Subthreshold swing of a concave recessed-channel bottom

1. Statement

The bottom of a recessed-channel DRAM access transistor is represented by a sector of a cylinder with the gate inside and the silicon outside; this is the meaning of "concave" here. The silicon–oxide interface has radius r₀. The gate oxide has thickness t_ox and inner radius r₀ − t_ox. The depletion layer extends outward to the radius r_d and has thickness w = r_d − r₀. The permittivities of silicon and oxide are ε_si and ε_ox, T is the temperature, k the Boltzmann constant and q the elementary charge.

Let the swing S be the rise of gate voltage per decade of electron density at the interface. Under premises P1 to P5 of Section 2,

S = ln(10) (kT/q) m,

m = 1 + (ε_si/ε_ox) ln[r₀/(r₀ − t_ox)] / ln(r_d/r₀).   (1)

The number m is called the body factor. Four further statements go with this result.

(a) With the additional premise P6, the rise of gate voltage per decade of drain current is

S_I = S/(1 − δ),   kT/(2qψ_s) < δ < kT/(qψ_s),   (2)

where ψ_s is the band bending at the interface. The term δ comes from the change of the thickness of the electron layer with gate voltage. If that thickness is held fixed, S_I equals S.

(b) A planar channel with the same oxide thickness and the same depletion thickness has the swing

S_p(w) = ln(10) (kT/q) [1 + (ε_si/ε_ox) t_ox/w],   (3)

and S > S_p(w) at every finite radius. At fixed t_ox and w the excess falls monotonically to zero as r₀ grows.

(c) The concave bottom also has the larger swing when it is compared with a planar channel of the same oxide thickness, doping and band bending.

(d) A spherical bottom of the same interface radius has a larger swing S than the cylindrical one, in both kinds of comparison.

2. Premises and conventions

P1. Geometry. The cylindrical coordinates are r, θ and z. The gate is an equipotential conductor filling r < r_g, where r_g = r₀ − t_ox and 0 < t_ox < r₀. The oxide fills r_g < r < r₀, and the silicon fills r > r₀ to beyond the depletion edge. The channel follows the arc from the source at θ = 0 to the drain at θ = Θ and has width Z along the axis. The transistor of the model consists of this arc.

P2. Radial field. The electrostatic potential ψ is taken to be a function of r alone. The model thus contains no field from the source and drain junctions and none from the ends of the cylinder. The zero of ψ is in the neutral silicon, ψ_s = ψ(r₀), and the field E = −dψ/dr is counted positive outward.

P3. Oxide. The permittivities are constant. There is no charge in the oxide or at the interface, and no current crosses the oxide. The work-function difference between gate and silicon enters as a constant flat-band voltage V_FB. Source and body are grounded, and the gate voltage V_G and the drain voltage V_DS > 0 are measured from them.

P4. Depletion. The silicon is p-type, with a uniform density N_A of fully ionised acceptors. The charge density is taken as −qN_A for r₀ < r < r_d and as zero beyond r_d, where the field vanishes. Mobile carriers are left out of the charge of this layer. With the intrinsic carrier density n_i, define

φ_t = kT/q,   φ_F = φ_t ln(N_A/n_i).

The doping is such that φ_F > φ_t, and the bias lies in weak inversion, φ_F < ψ_s < 2φ_F.

P5. Electrons. The electrons obey Boltzmann statistics at uniform temperature. They move by drift and diffusion, with a constant mobility μ and the diffusion coefficient μφ_t given by the Einstein relation, and are neither generated nor recombined in the channel. Their quasi-Fermi potential V is a function of θ alone and runs from 0 at the source to V_DS at the drain. The drain current is the electron current flowing between r₀ and r_d.

P6. Thin electron layer. In integrating the electron density across the channel, ψ is regarded as a function of x = ln(r/r₀) and is replaced by its tangent at x = 0, and the integration is extended to infinite x. This premise enters statement (a) and is not used for equation (1).

For the cylinder, charges and capacitances are given per unit axial length and for a full turn. A sector carries the fraction Θ/(2π) of each, and this fraction cancels from their ratios. Derivatives with respect to ψ_s or V_G are taken at fixed geometry, doping, temperature and drain voltage. The abbreviation

L = ln(r_d/r₀)

is used throughout.

3. Potential in the depletion layer

By P2 and P4, Poisson's equation in the depleted silicon is

(1/r) d/dr (r dψ/dr) = qN_A/ε_si,   (4)

with ψ = 0 and dψ/dr = 0 at r = r_d. Multiply by r and integrate from r to r_d. The upper limit contributes nothing on the left, because the field vanishes there, so that

−r dψ/dr = qN_A (r_d² − r²)/(2ε_si).

The field is therefore

E(r) = qN_A (r_d² − r²)/(2ε_si r).   (5)

Since ψ(r_d) = 0, the potential at r is the integral of E from r to r_d. The term in 1/r gives a logarithm and the term in r gives a difference of squares:

ψ(r) = (qN_A/(2ε_si)) [r_d² ln(r_d/r) − (r_d² − r²)/2].   (6)

At the interface this becomes

ψ_s = (qN_A/(2ε_si)) [r_d² L − (r_d² − r₀²)/2].   (7)

A change of gate voltage moves the depletion edge. The derivative of the bracket in (6) with respect to r_d, at fixed r, is 2r_d ln(r_d/r) + r_d − r_d. The last two terms cancel, leaving

∂ψ/∂r_d = (qN_A/ε_si) r_d ln(r_d/r),

dψ_s/dr_d = (qN_A/ε_si) r_d L.   (8)

The band bending is zero at r_d = r₀, and by (8) it increases without bound as r_d increases. Each positive ψ_s therefore determines one depletion radius.

To find that radius, introduce the length w_p and the number b by

w_p = √[2ε_si ψ_s/(qN_A)],   b = 2w_p²/r₀².   (9)

Substituting r_d² = r₀² exp(2L) in (7) and dividing by qN_A r₀²/(4ε_si) gives

(2L − 1) exp(2L) + 1 = b.

With v = 2L − 1 this reads v exp(v) = (b − 1)/e, where e is the base of the natural logarithm. Because L is positive, v exceeds −1. The solution with v > −1 is, by definition, the principal branch W₀ of the Lambert function, so

L = ½ [1 + W₀((b − 1)/e)],   r_d = r₀ exp(L).   (10)

The oxide thickness does not appear in (10): at a given band bending the depletion radius is fixed by r₀, N_A and ε_si.

4. Voltage across the oxide

The depleted annulus carries the charge −Q per unit length, where

Q = πqN_A (r_d² − r₀²).   (11)

Comparison with (5) shows that the field on the silicon side of the interface is

E_s = Q/(2πε_si r₀).   (12)

The interface is uncharged by P3, so the radial displacement is continuous across it. The oxide is uncharged too, so by Gauss's law the product of r and the displacement is constant within it. Hence 2πr ε_ox E = Q for r_g < r < r₀, and the gate carries the charge +Q. Integration of this field from the gate to the interface gives the oxide voltage

V_ox = (Q/(2πε_ox)) ln(r₀/r_g) = Q/C_ox,

with the oxide capacitance

C_ox = 2πε_ox / ln[r₀/(r₀ − t_ox)].   (13)

The gate voltage in excess of the flat-band voltage is the sum of the drops across silicon and oxide:

V_G = V_FB + ψ_s + Q/C_ox.   (14)

Equations (7), (11) and (14) express ψ_s and V_G through the single parameter r_d.

5. Body factor and swing

The depletion capacitance is defined as C_d = dQ/dψ_s. From (11), dQ/dr_d = 2πqN_A r_d. Division by dψ_s/dr_d from (8) cancels the factor qN_A r_d:

C_d = 2πε_si / ln(r_d/r₀).   (15)

The doping thus affects C_d through the position of the depletion edge. Since V_FB and C_ox are constants, differentiation of (14) gives

dV_G/dψ_s = 1 + C_d/C_ox.

On inserting (13) and (15) the factors 2π cancel, and

dV_G/dψ_s = 1 + (ε_si/ε_ox) ln[r₀/(r₀ − t_ox)] / ln(r_d/r₀) = m.   (16)

A small increment of gate voltage therefore raises the band bending by the fraction 1/m of that increment.

By P5 the electron density is

n(r, θ) = n₀ exp[(ψ(r) − V(θ))/φ_t],   (17)

where n₀ = n_i²/N_A is its equilibrium value in the neutral silicon. At the interface and at the source end, where V = 0, it takes the value

n_s = n₀ exp(ψ_s/φ_t) = N_A exp[(ψ_s − 2φ_F)/φ_t].   (18)

The weak-inversion range of P4 is thus the range n_i < n_s < N_A. Taking the decimal logarithm of (18) gives

d(log₁₀ n_s)/dψ_s = 1/(φ_t ln 10).

By the chain rule,

S = dV_G/d(log₁₀ n_s) = (dV_G/dψ_s) φ_t ln 10 = ln(10) (kT/q) m.

With m from (16), this is equation (1).

Both logarithms in m are positive, so S exceeds ln(10) kT/q. The swing is a local slope: L increases with ψ_s, so S decreases as the gate voltage rises through weak inversion. At fixed band bending a higher doping lowers b, hence lowers L and raises S. A thicker oxide raises the numerator of the fraction in m without changing L, and so raises S as well.

6. Swing of the drain current

The electron current density is the sum of drift and diffusion terms,

J = −qμn ∇ψ + qμφ_t ∇n.

By (17), φ_t ∇n = n(∇ψ − ∇V). The terms in ∇ψ cancel, and J = −qμn ∇V. Since V depends on θ alone, the current runs along the arc, from drain to source, with the magnitude qμn (1/r) dV/dθ. Integration over a cross-section of constant θ gives

I_D = qμZ n₀ G exp(−V/φ_t) dV/dθ,

G = ∫ exp[ψ(r)/φ_t] dr/r, taken from r₀ to r_d.   (19)

No electrons are created or lost along the channel, so I_D is the same at each θ. By P2 the integral G is independent of θ as well. Integrating from θ = 0 to θ = Θ, over which V runs from 0 to V_DS, gives

I_D = (qμφ_t Z n₀/Θ) [1 − exp(−V_DS/φ_t)] G.   (20)

At fixed drain voltage the whole dependence on the gate is contained in G. The current swing S_I = dV_G/d(log₁₀ I_D) is therefore

S_I = ln(10) m G / (dG/dψ_s).   (21)

The ratio of the two expressions in (8) is ∂ψ/∂ψ_s = ln(r_d/r)/L. The upper limit of G also moves with ψ_s, and the integrand there equals 1/r_d. Leibniz's rule then gives

dG/dψ_s = (1/(φ_t L)) ∫ exp[ψ(r)/φ_t] ln(r_d/r) dr/r + ε_si/(qN_A r_d² L),   (22)

with the same limits as in (19). Equations (19), (21) and (22) determine S_I by quadrature under P1 to P5.

Premise P6 turns this into a closed form. With x = ln(r/r₀) one has dr/r = dx and dψ/dx = −rE, so the tangent at the interface is ψ = ψ_s − r₀E_s x. The integral of the exponential from x = 0 to infinity is

G = exp(ψ_s/φ_t) φ_t/(r₀E_s).

Equation (20) becomes

I_D = qμφ_t (Z/(r₀Θ)) n_s t_n [1 − exp(−V_DS/φ_t)],   t_n = φ_t/E_s.   (23)

Here r₀Θ is the channel length along the interface, and t_n is the effective thickness of the electron layer. If t_n is held fixed, I_D is proportional to n_s and the two swings coincide.

If t_n is allowed to vary, (12) shows that it is proportional to 1/Q. The logarithmic derivative of (23) is then

d(ln I_D)/dψ_s = 1/φ_t − C_d/Q = (1 − δ)/φ_t,

where, by (11) and (15),

δ = φ_t C_d/Q = 2ε_si φ_t / [qN_A (r_d² − r₀²) L].   (24)

It follows that S_I = S/(1 − δ).

To bound δ, put B = qN_A r₀²/(2ε_si). Equations (24) and (7) then read

φ_t/δ = B L [exp(2L) − 1],

ψ_s = B [L exp(2L) − (exp(2L) − 1)/2].

Subtraction gives the two identities

φ_t/δ − ψ_s = (B/2) [exp(2L) − 1 − 2L],

2ψ_s − φ_t/δ = B [exp(2L) + 1] (L − tanh L).

For L > 0 both right-hand sides are positive, because exp(2L) > 1 + 2L and L > tanh L. Hence ψ_s < φ_t/δ < 2ψ_s, which is the pair of bounds in (2). Since ψ_s > φ_t by P4, δ is less than 1 and S_I is finite and positive. This proves statement (a).

7. Comparison with a planar channel of equal thicknesses

Apply the same premises to a flat interface with depletion thickness w. The field falls linearly from qN_A w/ε_si at the interface to zero at the depletion edge, so ψ_s = qN_A w²/(2ε_si). The depletion charge per unit area has magnitude qN_A w and produces a uniform field in the oxide. The gate voltage is

V_G = V_FB + ψ_s + qN_A w t_ox/ε_ox.   (25)

Since dψ_s/dw = qN_A w/ε_si, the planar body factor is

m_p(w) = 1 + (ε_si/ε_ox) t_ox/w.

Equation (18) does not involve the geometry, so the planar swing is ln(10) φ_t m_p(w), which is (3).

The cylindrical body factor takes the same form when it is written with two equivalent thicknesses:

m = 1 + (ε_si/ε_ox) t_e/w_e,

t_e = r₀ ln[r₀/(r₀ − t_ox)],   w_e = r₀ ln(1 + w/r₀).   (26)

By (13) and (15), these are the thicknesses of flat layers having the same capacitances per unit area of interface as the curved ones. With y denoting the distance from the interface into either layer, they are the integrals

t_e = ∫ dy/(1 − y/r₀), taken from 0 to t_ox,

w_e = ∫ dy/(1 + y/r₀), taken from 0 to w.   (27)

For y > 0 the first integrand is greater than 1 and the second is less than 1. Consequently

t_e > t_ox,   w_e < w.

Per unit area of interface, the curvature thus lowers the oxide capacitance and raises the depletion capacitance. Both changes increase the ratio C_d/C_ox:

(m − 1)/(m_p(w) − 1) = (t_e/t_ox)(w/w_e) > 1.   (28)

This proves S > S_p(w).

As r₀ increases at fixed t_ox and w, the first integrand in (27) decreases towards 1 and the second increases towards 1. The ratio (28) therefore decreases monotonically to 1, which completes statement (b). Expanding the integrands as 1 + y/r₀ and 1 − y/r₀ gives

t_e = t_ox [1 + t_ox/(2r₀) + …],   w_e = w [1 − w/(2r₀) + …],

so that for large radius

(m − 1)/(m_p(w) − 1) = 1 + (t_ox + w)/(2r₀) + O(1/r₀²).   (29)

8. Comparison at equal doping and band bending

By Section 7, a planar channel with acceptor density N_A and band bending ψ_s has the depletion thickness w_p defined in (9). For the cylinder, integrate the second equation of (8) from r_d = r₀, where ψ_s vanishes, and write the running radius as r₀ + y. With ψ_s expressed through w_p, the result is

w_p²/2 = ∫ (r₀ + y) ln(1 + y/r₀) dy, taken from 0 to w.   (30)

For any s > 0, the logarithm ln(1 + s) is the integral of 1/(1 + s′) over 0 < s′ < s. Bounding that integrand by its end values gives

s/(1 + s) < ln(1 + s) < s.   (31)

With s = y/r₀, the left inequality shows that the integrand of (30) exceeds y. The integral therefore exceeds w²/2, and w < w_p. At the same doping and band bending the curved depletion layer is thinner than the flat one. Since S_p decreases with its argument,

S > S_p(w) > S_p(w_p),   (32)

which proves statement (c).

For large radius the integrand of (30) is y + y²/(2r₀) + …, so that w_p² = w² + w³/(3r₀) + …. Inversion gives w = w_p [1 − w_p/(6r₀) + …], and the expansion of w_e in Section 7 then gives w_e = w_p [1 − 2w_p/(3r₀) + …]. The counterpart of (29) is

(m − 1)/(m_p(w_p) − 1) = 1 + t_ox/(2r₀) + 2w_p/(3r₀) + O(1/r₀²).   (33)

The ordering carries over to the current swing under P6. For a flat channel the tangent at the interface again gives an electron layer of thickness φ_t/E_s, and E_s is proportional to √ψ_s. Its value of δ is thus φ_t/(2ψ_s), the lower bound in (2). At equal band bending the cylinder has both the larger S and the larger factor 1/(1 − δ), and so has the larger S_I.

Inequality (32) holds at each band bending in weak inversion. Integrating S with respect to log₁₀ n_s shows that the concave bottom needs a larger change of gate voltage than the planar channel to pass between the same two electron densities in this range.

The planar swing can be recovered at one chosen band bending by thinning the oxide. Let t* be the oxide thickness at which the cylinder has the swing of a planar channel with oxide thickness t_ox and the same doping. Since L does not depend on the oxide, equality of the body factors requires ln[r₀/(r₀ − t*)] = L t_ox/w_p, or

t* = r₀ [1 − exp(−L t_ox/w_p)].   (34)

Because 1 − exp(−s) < s for s > 0, and r₀L = w_e < w_p, this thickness is less than t_ox.

9. Spherical bottom

Let the gate, the interface and the depletion edge be concentric spheres, with r now the spherical radius and with P2 to P4 and (18) retained. Gauss's law gives the field in the depleted silicon as

E(r) = qN_A (r_d³ − r³)/(3ε_si r²).

Its integral from r₀ to r_d = r₀ + w is

ψ_s = (qN_A/ε_si) [w²/2 + w³/(3r₀)],   (35)

whose derivative is dψ_s/dr_d = (qN_A/ε_si) w r_d/r₀. The depletion charge of a full sphere has magnitude (4π/3) qN_A (r_d³ − r₀³). Its field in the oxide falls as 1/r², and the oxide voltage is

V_ox = (qN_A/(3ε_ox)) (r_d³ − r₀³)(1/r_g − 1/r₀).

The derivative of this voltage is dV_ox/dr_d = (qN_A/ε_ox) r_d² t_ox/(r_g r₀). Adding 1 to the ratio of the two derivatives gives the body factor

m_sph = 1 + (ε_si/ε_ox) (t_ox/w) (r₀ + w)/(r₀ − t_ox),   (36)

and the swing is ln(10) φ_t m_sph.

This has the form of the first line of (26), with the equivalent thicknesses t_e = r₀t_ox/(r₀ − t_ox) and w_e = r₀w/(r₀ + w). These equal the integrals (27) with each integrand squared. Squaring raises the integrand that is above 1 and lowers the one that is below 1, so m_sph > m at equal t_ox and w.

For the comparison at equal doping and band bending, the bracket in (35) is the integral of (r₀ + y) y/r₀ from 0 to w. By the right inequality of (31), this integrand exceeds that of (30). The sphere therefore reaches a given ψ_s with a thinner depletion layer than the cylinder. Since (36) increases as w decreases, m_sph > m holds in this comparison too, which proves statement (d).

10. Numerical illustration

A spherically widened recess is represented by a cylinder of interface radius r₀ = 35 nm at T = 300 K. The following are assumed parameters of the model, and the results below belong to that model:

oxide thickness t_ox = 5 nm,
acceptor density N_A = 5 × 10¹⁷ cm⁻³,
intrinsic density n_i = 10¹⁰ cm⁻³,
relative permittivity of the silicon 12,
relative permittivity of the oxide 4.

These give φ_t = 25.85 mV, ln(10) φ_t = 59.5 mV and φ_F = 0.458 V. The operating point is placed in the middle of weak inversion, at ψ_s = 3φ_F/2 = 0.687 V. By (18) the electron density at the interface is then 1.4 × 10⁻⁴ times the acceptor density.

Equation (9) gives w_p = 42.7 nm and b = 2.98. From (10), L = 0.730, so that r_d = 72.6 nm and w = 37.6 nm. The oxide logarithm is ln[r₀/(r₀ − t_ox)] = 0.154. Equation (1) then yields

m = 1.634,   S = 97.3 mV per decade.

The four geometries treated above compare as follows, each with the same oxide thickness and band bending.

Geometry | depletion thickness (nm) | body factor | S (mV per decade)
Plane, same doping | 42.7 | 1.351 | 80.4
Plane, same depletion thickness | 37.6 | 1.399 | 83.3
Cylinder | 37.6 | 1.634 | 97.3
Sphere, same radius and doping | 33.4 | 2.024 | 120.5

The swing of the cylinder exceeds that of the plane with equal thicknesses by 17 %, and that of the plane with equal doping by 21 %. It lies 23.2 mV per decade below the swing of the sphere that the cylinder replaces.

The cylinder has a smaller swing than the sphere and a larger swing than either plane at every radius in the figure, which shows S against r₀ at fixed t_ox = 5 nm, N_A = 5 × 10¹⁷ cm⁻³, T = 300 K and ψ_s = 0.687 V. The differences widen rapidly at small radius, while at large radius the curves approach the 80.4 mV per decade of the plane of equal doping. The swing of the plane of equal depletion thickness varies with r₀ only because that plane takes its w from the cylinder.

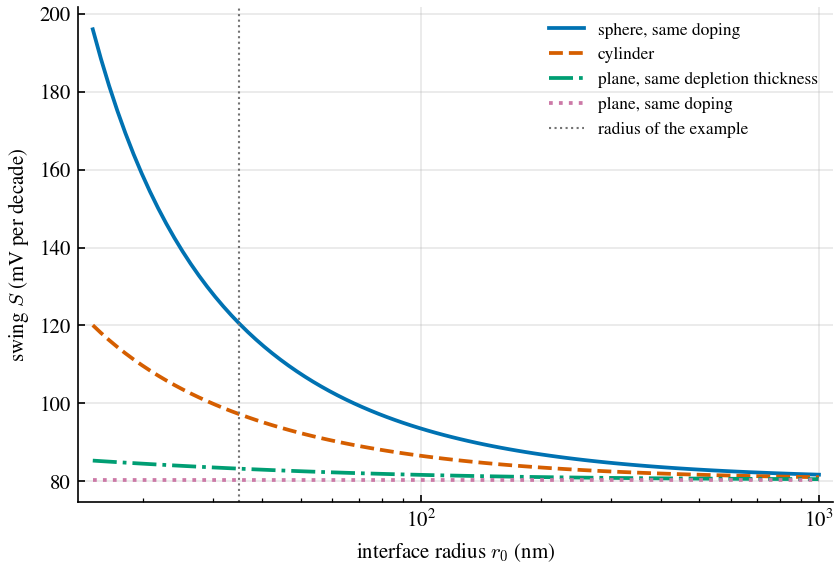

The equivalent thicknesses (26) of the cylinder are t_e = 5.40 nm and w_e = 25.5 nm. The two factors in (28) are t_e/t_ox = 1.08 and w/w_e = 1.47, so the depletion layer supplies the larger part of the curvature effect at these parameters.

For the drain current, (24) gives δ = 0.0232, between the bounds 0.0188 and 0.0376 of (2). The current swing under P6 is S_I = 99.56 mV per decade. Quadrature of (19) and (22), which does not use P6, gives 99.62 mV per decade through (21).

Lowering n_s by four decades, from two decades above the operating point to two below it, keeps the channel in weak inversion. By (14) this takes a gate-voltage change of 389 mV for the cylinder, and by (25) it takes 322 mV for the plane of equal doping. By (34), the cylinder has the swing S of that plane at the operating point when its oxide is thinned from 5 nm to t* = 2.87 nm.